Question: Does the point-charge assumption in the composite-fermion exciton energy matter at ν = 3/7?

At filling ν = n/m, with m = 2pn + 1 and 2p flux quanta per composite fermion, the large-wavevector limit is

E(q) → Δ − E_C/(m³qℓ).

Here Δ is the energy of an infinitely separated pair, ℓ = √(ħ/eB), E_C = e²/(4πεℓ), and ε is the permittivity. This looks like Coulomb's law for two points. Where is that assumed, and how large is the first correction when a surface acoustic wave grating sets q?

Answer:

Take a spin-polarised layer of zero thickness with Λ levels 0 to n − 1 filled. The exciton is a particle in level n and a hole in level n − 1, with charges ∓e/m. Assume as a model that each occupies a Landau orbital of magnetic length ℓ* = √m ℓ, without level mixing. Keep the direct attraction U and omit exchange, so that E = Δ − U. The corrections below belong to this model.

Where the assumption enters

The pair's momentum fixes the separation R of the two guiding centres through ħq = (e/m)BR, so R = mqℓ² = qℓ*². The charges themselves are separated by the vector R + u, where u is the difference of their cyclotron coordinates. Hence

U = [e²/(4πεm²)] ⟨1/|R + u|⟩.

Treating them as points means setting u = 0. That gives U₀ = e²/(4πεm²R) = E_C/(m³qℓ), your formula.

The first correction

The two cyclotron coordinates are independent and isotropic, with mean square (2j + 1)ℓ*² in level j. Therefore

⟨u²⟩ = (2n + 1)ℓ*² + (2n − 1)ℓ*² = 4nℓ*².

Expand in u. Odd orders average to zero, and the second order is (⟨u²⟩/4)∇²(1/R). In the plane ∇²(1/R) = 1/R³, so U/U₀ = 1 + nℓ*²/R² + …, or

E(q) = Δ − [E_C/(m³qℓ)] [1 + n/(m(qℓ)²) + O((qℓ)⁻⁴)].

This term strengthens the binding. The expansion presupposes R² ≫ ⟨u²⟩, that is, qℓ ≫ √(4n/m).

For comparison, the average can be taken without expanding. The planar Fourier transform of 1/r is 2π/k, and averaging a plane wave over the cyclotron motion in level j gives Lⱼ(k²ℓ*²/2) exp(−k²ℓ*²/4), with Lⱼ a Laguerre polynomial. With x = kℓ*, s = qℓ* and the Bessel function J₀,

U/U₀ = s ∫₀^∞ J₀(sx) Lₙ(x²/2) Lₙ₋₁(x²/2) exp(−x²/2) dx.

Size at ν = 3/7

Here p = 1, n = 3 and m = 7, so the first relative correction is 3/(7(qℓ)²). Take B = 4 T and an assumed relative permittivity of 13. Then ℓ = 12.8 nm and E_C = 8.63 meV. A grating of period λ selects q = 2π/λ, and the expansion requires λ ≪ 61.6 nm. Three periods give these values of U₀ and of the correction U/U₀ − 1:

λ = 120 nm (qℓ = 0.672): U₀ = 0.0375 meV, first correction 95%, full integral −30%.

λ = 60 nm (qℓ = 1.34): U₀ = 0.0187 meV, first correction 24%, full integral 16%.

λ = 30 nm (qℓ = 2.69): U₀ = 0.00937 meV, first correction 5.9%, full integral 7.7%.

At the shortest period the first correction supplies most of the full change. At the longest, R = 60.3 nm lies below √⟨u²⟩ = 118 nm, and the first correction has the wrong sign: the overlapping orbits attract less strongly than two points would.

The full correction turns negative at small qℓ, where the first correction keeps growing, and the two approach each other at large qℓ. Both are plotted as U/U₀ − 1 against qℓ for n = 3 and m = 7, with the three gratings marked on the full curve. The vertical line at qℓ = √(4n/m) = 1.31 is where R equals √⟨u²⟩; the expansion holds only well to its right.

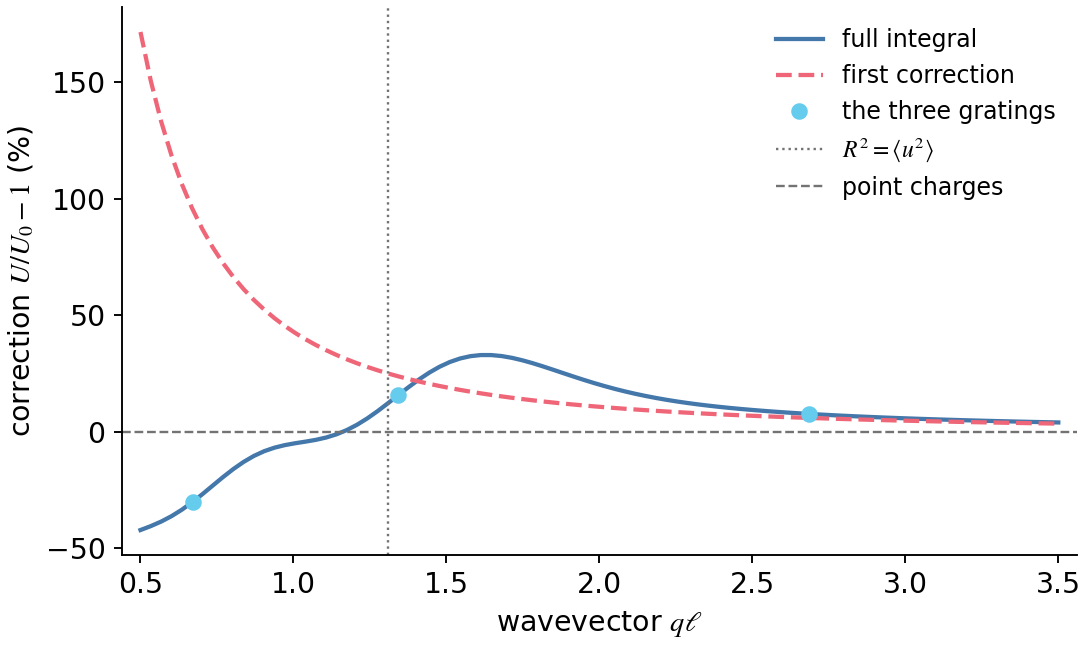

